\section*{Magic film heights and the lower convex hull}

\subsection*{Premises}

A crystalline film covers a fixed area. Let $E(N)$ be the energy per area of a flat film of $N$ atomic layers. We adopt four premises.
\begin{enumerate}
\item The allowed heights are the integers from $N_{\min}$ to $N_{\max}$.
\item The film may split into terraces. A terrace of height $K$ has the energy per area $E(K)$, whatever its size and its neighbours, and the steps between terraces cost no energy.
\item Every layer holds the same number of atoms per area, and no atoms enter or leave. Fixed volume then means fixed mean height.
\item States are compared by their energy at zero temperature, and the area fractions of the terraces are continuous variables.
\end{enumerate}
A \emph{splitting} of the flat $N$-layer film is a set of area fractions $p_K\ge 0$, with $p_N<1$, that obeys
\begin{equation}
\sum_K p_K=1,\qquad \sum_K K\,p_K=N .
\label{eq:constraints}
\end{equation}
It changes the energy per area by
\begin{equation}
\Delta E=\sum_K p_K\,E(K)-E(N).
\label{eq:change}
\end{equation}
We call the flat film \emph{stable}, and its height \emph{magic}, if no splitting has $\Delta E<0$. A tie counts as stable.

\paragraph{Predict.} Add a constant interface energy $\alpha$ and a constant binding energy per layer $\beta$, so that $E(K)$ becomes $E(K)+\alpha+\beta K$. Can a magic height be lost?

\paragraph{Answer.} No. By \eqref{eq:constraints} the sum in \eqref{eq:change} gains $\alpha+\beta N$, and so does $E(N)$. Stability is unchanged when any straight line is added to the energies, so it depends on how the sequence $E(N)$ bends.

\subsection*{Three heights}

Allow the heights $N-1$, $N$ and $N+1$. The mean height stays at $N$ if the two outer heights take equal fractions $y$, with $0\le y\le 1/2$. Then
\begin{equation}
\Delta E=y\,D(N),\qquad D(N)=E(N+1)+E(N-1)-2E(N).
\label{eq:three}
\end{equation}
This splitting remains available when more heights are allowed. Hence $D(N)\ge 0$ is necessary for the stability of any interior height.

\paragraph{Predict.} What is the least number of allowed heights for which a film could have $D(N)>0$ and still be unstable?

\paragraph{Answer.} At least four. A film at either end of the allowed range has no splitting, because all other heights lie on one side of it and cannot average to $N$. With three heights, the middle one has no splitting other than \eqref{eq:three}, so $D(N)\ge 0$ is also sufficient. The next model shows that four heights are enough.

\subsection*{Four heights: the smallest model}

Allow $N-2$, $N-1$, $N$ and $N+1$. Put $p_{N-2}=x$ and $p_{N-1}=y$.

\paragraph{Predict.} Use \eqref{eq:constraints} to find the other two fractions. Which region of the $(x,y)$ plane is allowed?

\paragraph{Answer.} The low terraces release $2x+y$ layers of material, which must be placed at height $N+1$. Therefore
\begin{equation}
p_{N+1}=2x+y,\qquad p_N=1-3x-2y .
\end{equation}
The allowed region is the triangle $x\ge0$, $y\ge0$, $3x+2y\le1$. Inserting the fractions in \eqref{eq:change} gives
\begin{equation}
\Delta E=x\,\bigl[E(N-2)+2E(N+1)-3E(N)\bigr]+y\,D(N).
\end{equation}
In the combination $D(N-1)+2D(N)$ the terms in $E(N-1)$ cancel, and what is left is the square bracket. Thus
\begin{equation}
\Delta E=x\,\bigl[D(N-1)+2D(N)\bigr]+y\,D(N).
\label{eq:four}
\end{equation}

\paragraph{Predict.} Where in the triangle is the energy lowest, and what is the condition for stability?

\paragraph{Answer.} A linear function on a triangle takes its minimum at a corner. The corner $(0,0)$ is the flat film. The corner $(0,1/2)$ has equal areas at $N-1$ and $N+1$. The corner $(1/3,0)$ has one third of the area at $N-2$ and two thirds at $N+1$. The lowest energy change, with the flat film included, is
\begin{equation}
\Delta E_{\min}=\min\left\{0,\ \frac{D(N)}{2},\ \frac{D(N-1)+2D(N)}{3}\right\}.
\label{eq:corners}
\end{equation}
The film is stable if and only if both $D(N)\ge0$ and $D(N-1)+2D(N)\ge0$. It passes the test \eqref{eq:three} with a positive margin and is nevertheless unstable when
\begin{equation}
D(N)>0\quad\text{and}\quad D(N-1)<-2D(N).
\label{eq:window}
\end{equation}
Since \eqref{eq:four} is linear in $x$, an arbitrarily small area of height $N-2$, balanced by twice that area at $N+1$, then lowers the energy.

\paragraph{Predict.} Give the four heights, in rising order, the made-up energies $0$, $3w$, $w$ and $0$, with $w>0$. Is the third height stable?

\paragraph{Answer.} Here $D(N)=w$ and $D(N-1)=-5w$, so \eqref{eq:window} holds. Splitting into the two neighbours costs $w/2$. Splitting into the two end heights gives $\Delta E=-w$, because both have zero energy. The point $(N,E(N))$ lies below the chord joining its neighbours but above the chord joining the end points.

\subsection*{The general rule}

For allowed heights $A<B$, the chord through the two data points is
\begin{equation}
C_{AB}(N)=\frac{B-N}{B-A}\,E(A)+\frac{N-A}{B-A}\,E(B).
\label{eq:chord}
\end{equation}
For $A<N<B$ the two coefficients are positive and satisfy \eqref{eq:constraints}. They are the area fractions of a splitting into $A$ and $B$ (the lever rule), and $C_{AB}(N)$ is its energy per area.

The \emph{lower convex hull} $H$ is the largest convex function on $[N_{\min},N_{\max}]$ that does not exceed $E$ at any allowed height. Its graph is a chain of chords with increasing slopes, and its corners are data points.

\paragraph{Predict.} With many heights allowed, can a splitting into three or more of them reach an energy below $H(N)$?

\paragraph{Answer.} No. Extend an edge of the hull that contains $(N,H(N))$ to the straight line $\ell(K)=H(N)+\lambda(K-N)$, where $\lambda$ is its slope. Convexity gives $E(K)\ge H(K)\ge\ell(K)$ at every allowed height. With \eqref{eq:constraints},
\begin{equation}
\sum_K p_K\,E(K)\ \ge\ \sum_K p_K\,\ell(K)=H(N).
\end{equation}
The bound is reached. If $E(N)=H(N)$, the flat film reaches it. If $E(N)>H(N)$, then $N$ lies strictly between two adjacent corners $A$ and $B$, and the splitting \eqref{eq:chord} reaches it. Under the four premises, therefore,
\begin{equation}
\Delta E_{\min}=H(N)-E(N),
\label{eq:rule}
\end{equation}
and \emph{a flat film is stable if and only if $E(N)$ lies on the lower convex hull}.

In the four-height model two chords pass over $N$ with an end on each side, one from $N-1$ to $N+1$ and one from $N-2$ to $N+1$. They are the two split corners of the triangle, so \eqref{eq:corners} is the rule \eqref{eq:rule} written out.

\paragraph{Predict.} The long chord in \eqref{eq:corners} involves two second differences, with weights $1/3$ and $2/3$. Which second differences enter for a chord of any length, and with which signs?

\paragraph{Answer.} All those strictly between its ends enter, with positive weights:
\begin{equation}
C_{AB}(N)-E(N)=\sum_{K=A+1}^{B-1}G(N,K)\,D(K),
\label{eq:green}
\end{equation}
\begin{equation}
G(N,K)=\frac{\bigl[\min(N,K)-A\bigr]\bigl[B-\max(N,K)\bigr]}{B-A}.
\end{equation}
To prove this, regard both sides of \eqref{eq:green} as functions of $N$. Both vanish at $A$ and $B$. The left side has the second difference $-D(N)$. The function $G(N,K)$ has the slope $(B-K)/(B-A)$ below $K$ and $-(K-A)/(B-A)$ above it, so its second difference is $-1$ at $N=K$ and zero elsewhere. The right side thus has the second difference $-D(N)$ too. The two sides differ by a straight line that vanishes at both ends, so they are equal.

The choice $A=N-2$, $B=N+1$ returns the weights $1/3$ and $2/3$. Equation \eqref{eq:green} also shows that if $D(K)\ge0$ at \emph{every} interior height, no chord passes below a data point and all heights are magic. At a single height, $D(N)\ge0$ fixes the sign of one term in the sum, and the other terms can outweigh it.

\subsection*{Energies of a model Al(111) film from 2 to 15 layers}

We represent the film by a free-electron slab. It has an fcc lattice with an assumed cube edge $a=0.4$ nm and an assumed number $Z=3$ of free electrons per atom, each with the free-electron mass $m$. The (111) layers have the spacing $d=a/\sqrt3$. The electrons move between infinite walls a distance $L=Nd$ apart, and each terrace keeps the electrons of its own atoms, $n_s=4ZL/a^3$ per area. We assume that all energy other than the electrons' kinetic energy has the form $\alpha+\beta N$, which drops out. All numbers below belong to this model.

The walls produce subbands $j=1,2,\dots$ with bottoms at $j^2\varepsilon_1$, where $\varepsilon_1=\hbar^2\pi^2/(2mL^2)$. Each has the density of states $m/(\pi\hbar^2)$ per area, spin included. Write the Fermi level as $u\varepsilon_1$ and let $M$ subbands be occupied. Counting the electrons gives
\begin{equation}
\sum_{j=1}^{M}(u-j^2)=\frac{2n_sL^2}{\pi}=qN^3,\qquad q=\frac{8Z}{3\sqrt3\,\pi}=1.4702.
\label{eq:count}
\end{equation}

\paragraph{Predict.} How many subbands are occupied in the two-layer film?

\paragraph{Answer.} Subband $j$ starts to fill at $u=j^2$, where the sum in \eqref{eq:count} equals $j(j-1)(4j+1)/6$. So $M$ is the number of positive integers $j$ with
\begin{equation}
\frac{j(j-1)(4j+1)}{6}<qN^3 .
\end{equation}
The first thresholds are $0$, $3$ and $13$. For $N=2$ we have $qN^3=11.8$, so two subbands are occupied.

Integrating the energy over the filled states of subband $j$ gives $m\varepsilon_1^2(u^2-j^4)/(2\pi\hbar^2)$ per area. We sum over $j$ and eliminate $u=(qN^3+S_2)/M$ by \eqref{eq:count}:
\begin{equation}
E(N)=\frac{E_0}{N^4}\left[\frac{(qN^3+S_2)^2}{M}-S_4\right],\qquad E_0=\frac{\hbar^2\pi^3}{8md^4}.
\label{eq:energy}
\end{equation}
Here $S_2$ and $S_4$ are the sums of $j^2$ and $j^4$ up to $M$:
\begin{equation}
S_2=\frac{M(M+1)(2M+1)}{6},\qquad S_4=\frac{3M^2+3M-1}{5}\,S_2 .
\end{equation}
The cube edge enters through the scale $E_0=103.8$ eV/nm$^2$ and not through $q$, so the set of magic heights is independent of $a$. Equations \eqref{eq:energy} and \eqref{eq:three} give the following values.

\begin{center}
\begin{tabular}{rrrr}
\hline
$N$ & $M$ & $E$ (eV/nm$^2$) & $D$ (eV/nm$^2$)\\
\hline
2 & 2 & $801.274$ & --\\
3 & 4 & $1102.850$ & $1.624$\\
4 & 5 & $1406.049$ & $3.280$\\
5 & 6 & $1712.528$ & $2.422$\\
6 & 8 & $2021.429$ & $-0.123$\\
7 & 9 & $2330.208$ & $0.164$\\
8 & 10 & $2639.151$ & $0.669$\\
9 & 11 & $2948.763$ & $0.201$\\
10 & 13 & $3258.576$ & $-0.160$\\
11 & 14 & $3568.228$ & $0.212$\\
12 & 15 & $3878.093$ & $0.237$\\
13 & 17 & $4188.195$ & $-0.141$\\
14 & 18 & $4498.157$ & $0.049$\\
15 & 19 & $4808.168$ & --\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} The heights 6, 10 and 13 have $D<0$ and are unstable. Apply \eqref{eq:window} to 7, 11 and 14. Which of them fails?

\paragraph{Answer.} The height 14 fails, while 7 and 11 pass. The heights 12 to 15 form the four-height model with $D(13)=-140.5$ meV/nm$^2$ and $D(14)=49.3$ meV/nm$^2$. By \eqref{eq:corners}, splitting the 14-layer film into 13 and 15 costs $24.7$ meV/nm$^2$. Placing one third of the area at 12 and two thirds at 15 gives $\Delta E=-14.0$ meV/nm$^2$.

\subsection*{Comparison with the full hull}

To test the remaining heights against all splittings, join the data points at 2, 3, 4, 5, 7, 8, 9, 11, 12 and 15 by chords. Their slopes, in eV/nm$^2$ per layer, are in order
$301.58$, $303.20$, $306.48$, $308.84$, $308.94$, $309.61$, $309.73$, $309.86$ and $310.02$.
They increase, so the chain is convex. The four omitted points lie above it:

\begin{center}
\begin{tabular}{rccr}
\hline
$N$ & $A,\ B$ & $p_A,\ p_B$ & $E-C_{AB}$ (meV/nm$^2$)\\
\hline
6 & 5, 7 & $1/2,\ 1/2$ & $61.3$\\
10 & 9, 11 & $1/2,\ 1/2$ & $80.2$\\
13 & 12, 15 & $2/3,\ 1/3$ & $77.3$\\
14 & 12, 15 & $1/3,\ 2/3$ & $14.0$\\
\hline
\end{tabular}
\end{center}

Any convex function that does not exceed $E$ lies on or below each chord of the chain, so the chain is the hull $H$. The magic interior heights of the model are 3, 4, 5, 7, 8, 9, 11 and 12. The end heights 2 and 15 are stable because premise 1 leaves them no splitting. For $N=14$ the full range gives the same lowest state and the same energy gain as the four-height model, since 12 and 15 are adjacent corners of the hull.

How can the 14-layer film lie below the chord joining its neighbours and still miss the hull? The plot shows the model energies from 11 to 15 layers after subtracting the straight line $\alpha+\beta N$ with $\alpha=158$ eV/nm$^2$ and $\beta=310$ eV/nm$^2$, which leaves stability unchanged. The point at 14 lies $24.7$ meV/nm$^2$ below the chord $C_{13,15}$, but that chord starts from the unstable height 13, and the hull edge from 12 to 15 passes $14.0$ meV/nm$^2$ below the point.

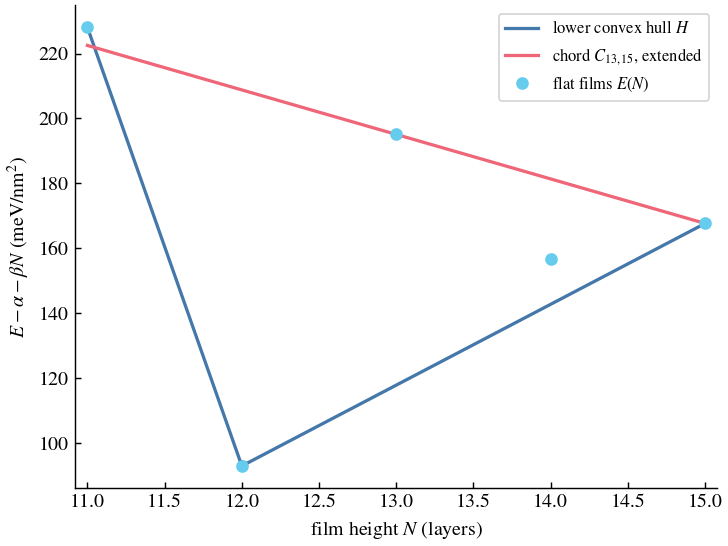

\paragraph{Predict.} A 13-layer film splits into equal areas of 12 and 14 layers. Has it reached its lowest energy?

\paragraph{Answer.} No. This splitting gives $\Delta E=D(13)/2=-70.3$ meV/nm$^2$, but half of the area is now at the unstable height 14. When that half splits into 12 and 15, the total change is
\begin{equation}
\frac{D(13)}{2}+\frac12\,\frac{D(13)+2D(14)}{3}=\frac{2D(13)+D(14)}{3},
\end{equation}
or $-77.3$ meV/nm$^2$. This is \eqref{eq:green} for $A=12$, $B=15$ and $N=13$, and it equals $H(13)-E(13)$.

\paragraph{Predict.} Can a change of the allowed range make the 14-layer film stable?

\paragraph{Answer.} Narrowing the range can. With the heights 13, 14 and 15 alone, \eqref{eq:three} decides, and $D(14)>0$ makes the film stable. Widening the range cannot, because every earlier splitting remains available. The heights 6, 10, 13 and 14 of the model are therefore unstable in every allowed range that contains 2 to 15.